\subsection*{The model surface}

\textbf{Student.} A tungsten surface receives a dose of chlorine from a Cl$_2$ plasma, then an exposure to Ar$^+$ ions, and the pair of steps is repeated. To get the etch per cycle, I would multiply the fraction of the surface that the dose covers by the fraction that the ions clear. Why should there be more to derive?

\textbf{Lecturer.} Your product assumes that each dose starts on a bare surface. If the ions clear a fraction of the chlorine, the rest is still there when the next dose begins. The starting coverage is therefore an unknown, and to solve for it we need premises that say how the coverage changes in each step. These five define our model surface.

\begin{enumerate}
\item The surface is flat and uniformly exposed. It carries $N_0$ adsorption sites per unit area, each empty or holding one chlorine atom, and $\theta$ is the occupied fraction. As the solid recedes, $N_0$ stays the same, and sites that have lost their chlorine count as empty.
\item During the dose, neutral chlorine atoms arrive. An atom that meets an empty site sticks with probability $s$, and one that meets an occupied site is reflected. Nothing else from the plasma adsorbs, and no solid is removed in this step.
\item During the ion step no neutrals arrive. The ions have a fixed energy and direction, and each removes on average $Y\theta$ solid atoms. Thus $Y$ is the yield of a fully covered surface.
\item Each solid atom removed takes with it, on average, $\nu$ chlorine atoms, and the products do not return. Chlorine leaves the sites by no other route, and the bare solid is not sputtered.
\item Nothing changes in the pauses between steps. The quantities $N_0$, $s$, $Y$ and $\nu$ are positive constants, and every cycle delivers the same neutral fluence $F_n>0$ and the same ion fluence $F_i>0$.
\end{enumerate}

A flux $\Gamma$ is the number of particles arriving per unit area and time, and a fluence is the time integral of a flux. The neutral fluence counts chlorine atoms, not Cl$_2$ molecules.

\subsection*{The two steps}

\textbf{Student.} You have specified fluences but no times. Surely a short intense dose and a long weak one need separate treatment.

\textbf{Lecturer.} Write the balance and see. By premise 2, atoms stick at the rate $s\Gamma_n(1-\theta)$ per unit area, and the number of adsorbed atoms per unit area is $N_0\theta$. Hence $N_0\,d\theta/dt=s\Gamma_n(t)(1-\theta)$. Let $\Phi$ be the fluence delivered since the start of the current step, so that $d\Phi=\Gamma_n\,dt$. Then
\begin{equation}
N_0\frac{d\theta}{d\Phi}=s\,(1-\theta).
\label{eq:dose}
\end{equation}
The flux has dropped out, so two doses of equal fluence have the same effect, whatever their course in time.

The empty fraction $1-\theta$ has the derivative $-(s/N_0)(1-\theta)$ and therefore decays exponentially. If the dose starts at coverage $u$,
\begin{equation}
\theta(\Phi)=1-(1-u)\,e^{-s\Phi/N_0}.
\label{eq:dosesol}
\end{equation}
At the end of the dose $\Phi=F_n$, and the coverage is
\begin{equation}
v=1-a\,(1-u),\qquad a=e^{-x},\qquad x=\frac{sF_n}{N_0}.
\label{eq:a}
\end{equation}
Call $x$ the neutral exposure. The number $a$ is the fraction of the initially empty sites that are still empty after the dose.

\textbf{Student.} Then the ion step should give a factor $e^{-YF_i/N_0}$.

\textbf{Lecturer.} That exponent counts solid atoms, whereas the coverage counts chlorine atoms. Let $M$ be the number of solid atoms removed per unit area since the start of the ion step, and let $\Phi$ now be the running ion fluence. Premise 3 gives the removal, and premise 4 charges $\nu$ chlorine atoms for each atom removed:
\begin{equation}
\frac{dM}{d\Phi}=Y\theta,\qquad N_0\frac{d\theta}{d\Phi}=-\nu Y\theta.
\label{eq:ion}
\end{equation}
Starting from coverage $v$, the second equation gives
\begin{equation}
\theta(\Phi)=v\,e^{-\nu Y\Phi/N_0}.
\label{eq:ionsol}
\end{equation}
The ion step therefore ends at the coverage $bv$, where
\begin{equation}
b=e^{-y},\qquad y=\frac{\nu YF_i}{N_0}.
\label{eq:b}
\end{equation}
Call $y$ the ion exposure. The number $b$ is the fraction of the occupied sites that are still occupied after the ion step. Inserting \eqref{eq:ionsol} into the first of equations \eqref{eq:ion} and integrating, we find the removal in the whole step:
\begin{equation}
M=Yv\int_0^{F_i}e^{-\nu Y\Phi/N_0}\,d\Phi=\frac{N_0}{\nu}\,v\,(1-b).
\label{eq:removal}
\end{equation}

\textbf{Student.} I object to the factor $\theta$ in the yield. If a product needs $\nu$ chlorine atoms, why not $\theta^\nu$? And why has $Y$ vanished from the prefactor of the removal?

\textbf{Lecturer.} The linear yield is premise 3, and our result is a statement about surfaces that obey it. To see what depends on it, replace $Y\theta$ in both equations \eqref{eq:ion} by any function of $\theta$. Comparing the two still gives $\nu\,dM=-N_0\,d\theta$, so the removal is $N_0/\nu$ times the fall in coverage, whatever the yield law. That is conservation of chlorine, and it answers your second question: the yield sets how much of the stored chlorine a given ion fluence uses, while $\nu$ sets how much solid that chlorine removes. The linearity is needed for the other part of \eqref{eq:removal}, namely that the surviving fraction $b$ is independent of $v$.

\subsection*{The periodic steady state}

\textbf{Lecturer.} Now join the steps. Number the cycles $k=1,2,\dots$, and let $u_k$ and $v_k$ be the coverages before and after the $k$th dose. By premise 5 each step begins at the coverage at which the preceding step ended. Equations \eqref{eq:a} and \eqref{eq:ionsol} then give
\begin{equation}
v_k=1-a+a\,u_k,\qquad u_{k+1}=b\,v_k=b\,(1-a)+ab\,u_k.
\label{eq:map}
\end{equation}
A periodic steady state is one in which the coverage returns to its starting value after a cycle, $u_{k+1}=u_k=u_*$. This requires $(1-ab)\,u_*=b\,(1-a)$. Both exposures are positive, so $0<ab<1$, and we may divide by $1-ab$. With $u_*=bv_*$ we obtain
\begin{equation}
u_*=\frac{b\,(1-a)}{1-ab},\qquad v_*=\frac{1-a}{1-ab}.
\label{eq:fixed}
\end{equation}

\textbf{Student.} You have shown that such a state exists. You have not shown that the surface reaches it. The coverage might alternate between a high value and a low one from cycle to cycle.

\textbf{Lecturer.} Subtract the equation $u_*=b(1-a)+ab\,u_*$ from the second of equations \eqref{eq:map}. The constant term cancels and leaves $u_{k+1}-u_*=ab\,(u_k-u_*)$. By induction,
\begin{equation}
u_k-u_*=(ab)^{k-1}(u_1-u_*).
\label{eq:converge}
\end{equation}
Since $0<ab<1$, the deviation keeps its sign and shrinks by the factor $ab=e^{-(x+y)}$ in every cycle. Every initial coverage leads to the same steady state, and no oscillation over several cycles can persist.

We can now put $v_*$ into \eqref{eq:removal}. Under premises 1 to 5, the number of solid atoms removed per unit area and per cycle in the periodic steady state is
\begin{equation}
\boxed{D=\frac{N_0}{\nu}\,\frac{(1-a)(1-b)}{1-ab}}
\label{eq:result}
\end{equation}
with $a=\exp(-sF_n/N_0)$ and $b=\exp(-\nu YF_i/N_0)$. If the solid has $n_s$ atoms per unit volume, the depth etched per cycle is $d=D/n_s$. It is useful to write
\begin{equation}
D=\frac{N_0}{\nu}\,f,\qquad f=v_*-u_*=\frac{(1-a)(1-b)}{1-ab},
\label{eq:f}
\end{equation}
so that $f$ is the swing of the coverage in one cycle.

\textbf{Student.} You counted what leaves during the ion step. In a steady state, counting what arrives during the dose must give the same answer. Does it?

\textbf{Lecturer.} The dose starts with the empty fraction
\begin{equation}
1-u_*=\frac{1-ab-b+ab}{1-ab}=\frac{1-b}{1-ab},
\end{equation}
and it fills the fraction $1-a$ of those sites. The uptake per unit area is therefore $N_0(1-a)(1-b)/(1-ab)$, which is $\nu D$. The chlorine adsorbed in a cycle equals the chlorine carried away in it.

\subsection*{What the denominator does}

\textbf{Student.} My product was $(N_0/\nu)(1-a)(1-b)$. Your denominator makes the answer larger, although leftover chlorine blocks sites and lowers the uptake. That looks like the wrong sign.

\textbf{Lecturer.} The uptake is lower than on a bare surface, but the removal \eqref{eq:removal} is proportional to the coverage that the ions find. By \eqref{eq:map} that coverage is $1-a+au_k$, and it rises with the leftover $u_k$. Follow a surface that starts bare, with $u_1=0$. Equations \eqref{eq:map} and \eqref{eq:converge} give
\begin{equation}
v_k-v_*=a\,(u_k-u_*)=-a\,(ab)^{k-1}u_*=-(ab)^k\,v_*,
\end{equation}
where the last step uses $u_*=bv_*$. The removal in cycle $k$ is then
\begin{equation}
D_k=D\left[1-(ab)^k\right].
\label{eq:transient}
\end{equation}
For $k=1$ the bracket cancels the denominator of \eqref{eq:result}. Your product is the removal in the first cycle on a bare surface, and it falls short of the steady value by the fraction $ab$.

Summing the geometric series in \eqref{eq:transient} gives the removal in $K$ cycles:
\begin{equation}
\sum_{k=1}^{K}D_k=D\left[K-\frac{ab\,\bigl(1-(ab)^K\bigr)}{1-ab}\right].
\label{eq:sum}
\end{equation}
For large $K$ this approaches a straight line of slope $D$, delayed by $ab/(1-ab)$ cycles.

\textbf{Student.} I follow the algebra, but I still cannot see why the two steps should combine in that particular way.

\textbf{Lecturer.} Take the reciprocal of $f$. Expanding the products verifies that $1-ab=(1-a)+(1-b)-(1-a)(1-b)$, and division by $(1-a)(1-b)$ gives
\begin{equation}
\frac{1}{f}=\frac{1}{1-a}+\frac{1}{1-b}-1.
\label{eq:wait}
\end{equation}
Now read $1-a$ as the probability that an empty site is filled in one dose, and $1-b$ as the probability that a full site is emptied in one ion step, independently of earlier steps. A site that has just been emptied is refilled in the $j$th following dose with probability $a^{j-1}(1-a)$. The mean number of doses it needs is
\begin{equation}
\sum_{j=1}^{\infty}j\,a^{j-1}(1-a)=(1-a)\,\frac{d}{da}\frac{1}{1-a}=\frac{1}{1-a}.
\end{equation}
In the same way it then needs, on average, $1/(1-b)$ ion steps to be emptied. The first of these ion steps belongs to the same cycle as the successful dose, so adding the two means counts one cycle twice, and we subtract one. Thus \eqref{eq:wait} is the mean number of cycles a site takes to pass one chlorine atom through. The $N_0$ sites pass $N_0f$ atoms per cycle, and these remove $N_0f/\nu$ atoms of solid.

\subsection*{Saturation}

\textbf{Student.} Suppose I raise the neutral dose until the etch per cycle stops growing. Have I then reached $N_0/\nu$?

\textbf{Lecturer.} That does not follow. Each fraction on the right of \eqref{eq:wait} exceeds one and decreases as its exposure grows. So $f$ increases with either exposure, and
\begin{equation}
f<1-a,\qquad f<1-b.
\label{eq:bounds}
\end{equation}
As $x\to\infty$ at fixed $y$, we have $a\to0$ and $f\to1-b$. Your plateau lies at $(N_0/\nu)(1-b)$, and its height is set by the ion fluence. Likewise, as $y\to\infty$ at fixed $x$, $f\to1-a$. By \eqref{eq:bounds}, approaching $N_0/\nu$ requires both exposures to be large.

For equal exposures, $a=b$, a factor $1-a$ cancels:
\begin{equation}
f=\frac{1-a}{1+a}=\tanh\frac{x}{2}.
\end{equation}
Solving for $a$ gives $a=(1-f)/(1+f)$. A chosen fraction $q$ of the saturated removal is therefore reached at
\begin{equation}
x=y=\ln\frac{1+q}{1-q}.
\label{eq:target}
\end{equation}

\subsection*{Comparison with simultaneous fluxes}

\textbf{Student.} Take the opposite limit. With very small doses, alternating should be the same as supplying both species together. Your exponentials do not look like a steady rate balance.

\textbf{Lecturer.} Then derive that balance. Keep the sticking and yield laws, but let both species arrive together at constant fluxes, delivering $F_n$ and $F_i$ in each period. The gain from \eqref{eq:dose} and the loss from \eqref{eq:ion} balance when $sF_n(1-\theta)=\nu YF_i\theta$, that is, when $\theta=x/(x+y)$. The removal per period is $YF_i\theta=(N_0/\nu)\,y\theta$. In units of $N_0/\nu$ it is
\begin{equation}
f_{\mathrm{sim}}=\frac{xy}{x+y},\qquad \frac{1}{f_{\mathrm{sim}}}=\frac{1}{x}+\frac{1}{y}.
\label{eq:sim}
\end{equation}
To compare, share the $-1$ in \eqref{eq:wait} equally between the two fractions and use
\begin{equation}
\frac{1}{1-e^{-x}}-\frac12=\frac{1+e^{-x}}{2\,(1-e^{-x})}=\frac12\coth\frac{x}{2}.
\end{equation}
Our result takes the form
\begin{equation}
\frac{1}{f}=\frac12\left(\coth\frac{x}{2}+\coth\frac{y}{2}\right).
\label{eq:coth}
\end{equation}
The expansion $\coth z=1/z+z/3+O(z^3)$ turns the right side into $1/x+1/y+(x+y)/12$ plus terms of third order. Multiplication by $f_{\mathrm{sim}}$ gives
\begin{equation}
\frac{f_{\mathrm{sim}}}{f}=1+\frac{xy}{12}+\dots,
\end{equation}
where the omitted terms are of fourth order in the exposures. The two ways of etching agree as the exposures go to zero, as you required.

\textbf{Student.} At larger doses I would expect alternation to win, because the ions start on a freshly loaded surface.

\textbf{Lecturer.} It removes less at every pair of positive exposures. For $z>0$ we have $\tanh z<z$, so $\coth z>1/z$, and comparing \eqref{eq:coth} with \eqref{eq:sim} gives $f<f_{\mathrm{sim}}$.

The shapes of the two coverage curves show why. Both run between $u_*$ and $v_*$. The rising curve \eqref{eq:dosesol} is concave and lies above its chord, so its average over the fluence, $\bar\theta_n$, exceeds $(u_*+v_*)/2$. The falling curve \eqref{eq:ionsol} is convex, so its average $\bar\theta_i$ is below that midpoint. Integrating \eqref{eq:dose} and \eqref{eq:ion} over their steps gives $f=x(1-\bar\theta_n)$ and $f=y\bar\theta_i$. Divide the first by $x$, divide the second by $y$, and add:
\begin{equation}
\frac{f}{f_{\mathrm{sim}}}=1-\left(\bar\theta_n-\bar\theta_i\right)<1.
\label{eq:averages}
\end{equation}
On average the neutrals meet a fuller surface than the ions do, although the neutrals need empty sites and the ions need occupied ones.

The steady removal $f$ follows $f_{\mathrm{sim}}$ at small doses, then falls away from it and levels off at $1-b=0.699$, well short of full saturation at $f=1$. The figure shows both against the neutral exposure $x$, with the ion exposure held at $y=1.20$. Your product $(1-a)(1-b)$, the removal in the first cycle on a bare surface, lies below both curves and joins $f$ at large $x$, where the dose fills nearly every site whatever coverage it starts from.

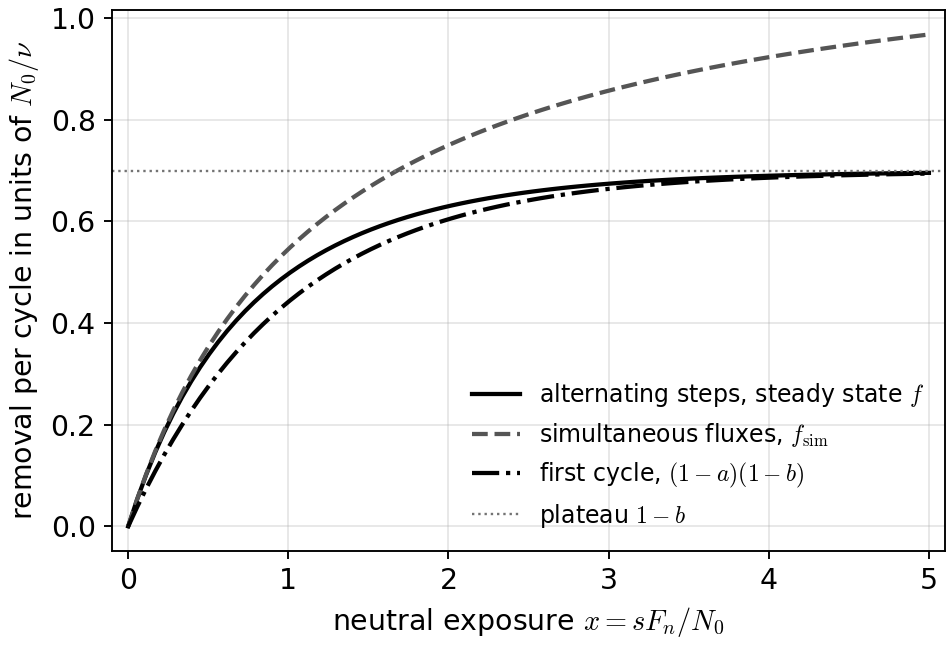

\subsection*{Dividing the time}

\textbf{Student.} Formula \eqref{eq:coth} is symmetric in $x$ and $y$. If my time is limited, I should therefore make the exposures equal.

\textbf{Lecturer.} The formula is symmetric, but the two exposures may cost different amounts of time. Let the fluxes be constant during their steps, which last $t_n$ and $t_i$. Then
\begin{equation}
x=\frac{t_n}{\tau_n},\quad y=\frac{t_i}{\tau_i},\quad
\tau_n=\frac{N_0}{s\Gamma_n},\quad \tau_i=\frac{N_0}{\nu Y\Gamma_i}.
\label{eq:tau}
\end{equation}
Fix the sum $T=t_n+t_i$ and minimise $1/f$ with respect to $t_n$. The function $\coth z$ is strictly convex for $z>0$, and the right side of \eqref{eq:coth} diverges as $t_n\to0$ and as $t_n\to T$. There is thus a single minimum between the ends. Since $dt_i/dt_n=-1$, it lies where
\begin{equation}
\frac{d}{dt_n}\frac1f=-\frac{1}{4\tau_n\sinh^2(x/2)}+\frac{1}{4\tau_i\sinh^2(y/2)}=0,
\end{equation}
or
\begin{equation}
\tau_n\sinh^2\frac{x}{2}=\tau_i\sinh^2\frac{y}{2}.
\label{eq:opt}
\end{equation}
Equal exposures satisfy this when $\tau_n=\tau_i$. Otherwise, because $\sinh$ is increasing, the step with the longer time constant should receive the smaller exposure.

\subsection*{Sputtering of the bare solid}

\textbf{Student.} The ceiling $N_0/\nu$ rests on your premise that argon ions leave bare tungsten alone. What remains of the result if they sputter it?

\textbf{Lecturer.} Change that part of premise 4. Let each ion remove, in addition, an average of $Y_s(1-\theta)$ atoms from the bare part of the surface, with $Y_s$ constant. These atoms carry no chlorine and leave the empty sites empty. The equations for the coverage are then unchanged, and so are $u_*$, $v_*$ and the removal $D$ that uses chlorine. The first of equations \eqref{eq:ion} tells us that the integral of $\theta$ over the ion step is $D/Y$. The sputtered amount per cycle is therefore
\begin{equation}
D_s=Y_s\int_0^{F_i}(1-\theta)\,d\Phi=Y_s\left(F_i-\frac{D}{Y}\right),
\label{eq:sputter}
\end{equation}
and the total is
\begin{equation}
D+D_s=\left(1-\frac{Y_s}{Y}\right)D+Y_sF_i.
\end{equation}
As $F_i$ grows at fixed $F_n$, $D$ tends to $(N_0/\nu)(1-a)$. The total then approaches a straight line of slope $Y_s$ in $F_i$, and for $Y_s>0$ it has no plateau. For $Y_s=0$ we recover \eqref{eq:result}.

\subsection*{A numerical illustration}

\textbf{Student.} Put numbers in, for tungsten with chlorine and argon, so that I can see how much my product misses.

\textbf{Lecturer.} We use a model of that surface with assumed parameters: a site density $N_0=10\ \mathrm{nm^{-2}}$, a sticking probability $s=0.1$, a yield $Y=0.2$ atoms per Ar$^+$ ion, $\nu=2$ chlorine atoms per tungsten atom removed, and an atomic density $n_s=60\ \mathrm{nm^{-3}}$. The results belong to this model and are not measured properties of tungsten.

Let the Cl$_2$ plasma supply chlorine atoms at $\Gamma_n=200\ \mathrm{nm^{-2}\,s^{-1}}$ for $t_n=0.5$~s, and let the ions arrive at $\Gamma_i=20\ \mathrm{nm^{-2}\,s^{-1}}$ for $t_i=1.5$~s. The fluences are $F_n=100\ \mathrm{nm^{-2}}$ and $F_i=30\ \mathrm{nm^{-2}}$. Equations \eqref{eq:a} and \eqref{eq:b} give
\begin{equation}
x=1,\quad y=1.20,\quad a=0.368,\quad b=0.301.
\end{equation}
Starting from a bare surface, we iterate \eqref{eq:map} and take the removal in each cycle from \eqref{eq:removal}. The last row comes from \eqref{eq:fixed} and \eqref{eq:result}.

\begin{center}
\begin{tabular}{cccc}
\hline
Cycle $k$ & $u_k$ & $v_k$ & $D_k$ (nm$^{-2}$)\\
\hline
1 & 0 & $0.6321$ & $2.209$\\
2 & $0.1904$ & $0.7022$ & $2.453$\\
3 & $0.2115$ & $0.7099$ & $2.480$\\
steady state & $0.2141$ & $0.7109$ & $2.484$\\
\hline
\end{tabular}
\end{center}

Your product is the first row, which is $11.1$\,\% below the steady value. In the steady state the coverage swings by $f=0.497$, and the depth per cycle is $d=0.0414$~nm, against a saturated value $N_0/(\nu n_s)=0.0833$~nm. The same fluences supplied together would give $f_{\mathrm{sim}}=0.545$.

\textbf{Student.} That is about half of saturation. Can I gain by dividing the same time differently?

\textbf{Lecturer.} The time constants \eqref{eq:tau} are $\tau_n=0.500$~s and $\tau_i=1.25$~s. With $T=2$~s, the root of \eqref{eq:opt} is $t_n=0.751$~s and $t_i=1.25$~s, which raises $f$ to $0.535$. No division of that time does better. To reach the fraction $q=0.95$ of saturation with equal exposures, \eqref{eq:target} requires $x=y=3.66$, which means a dose of $1.83$~s and an ion step of $4.58$~s.

\textbf{Student.} A longer ion step also spends more ions on bare metal. What does that cost if the metal sputters?

\textbf{Lecturer.} Take an assumed sputter yield $Y_s=0.005$ and apply \eqref{eq:sputter}. In the original cycle, sputtering adds $0.00147$~nm to the $0.0414$~nm removed with chlorine, and it makes up $3.42$\,\% of the total. In the longer cycle it adds $0.00565$~nm to $0.0792$~nm, and its share rises to $6.67$\,\%.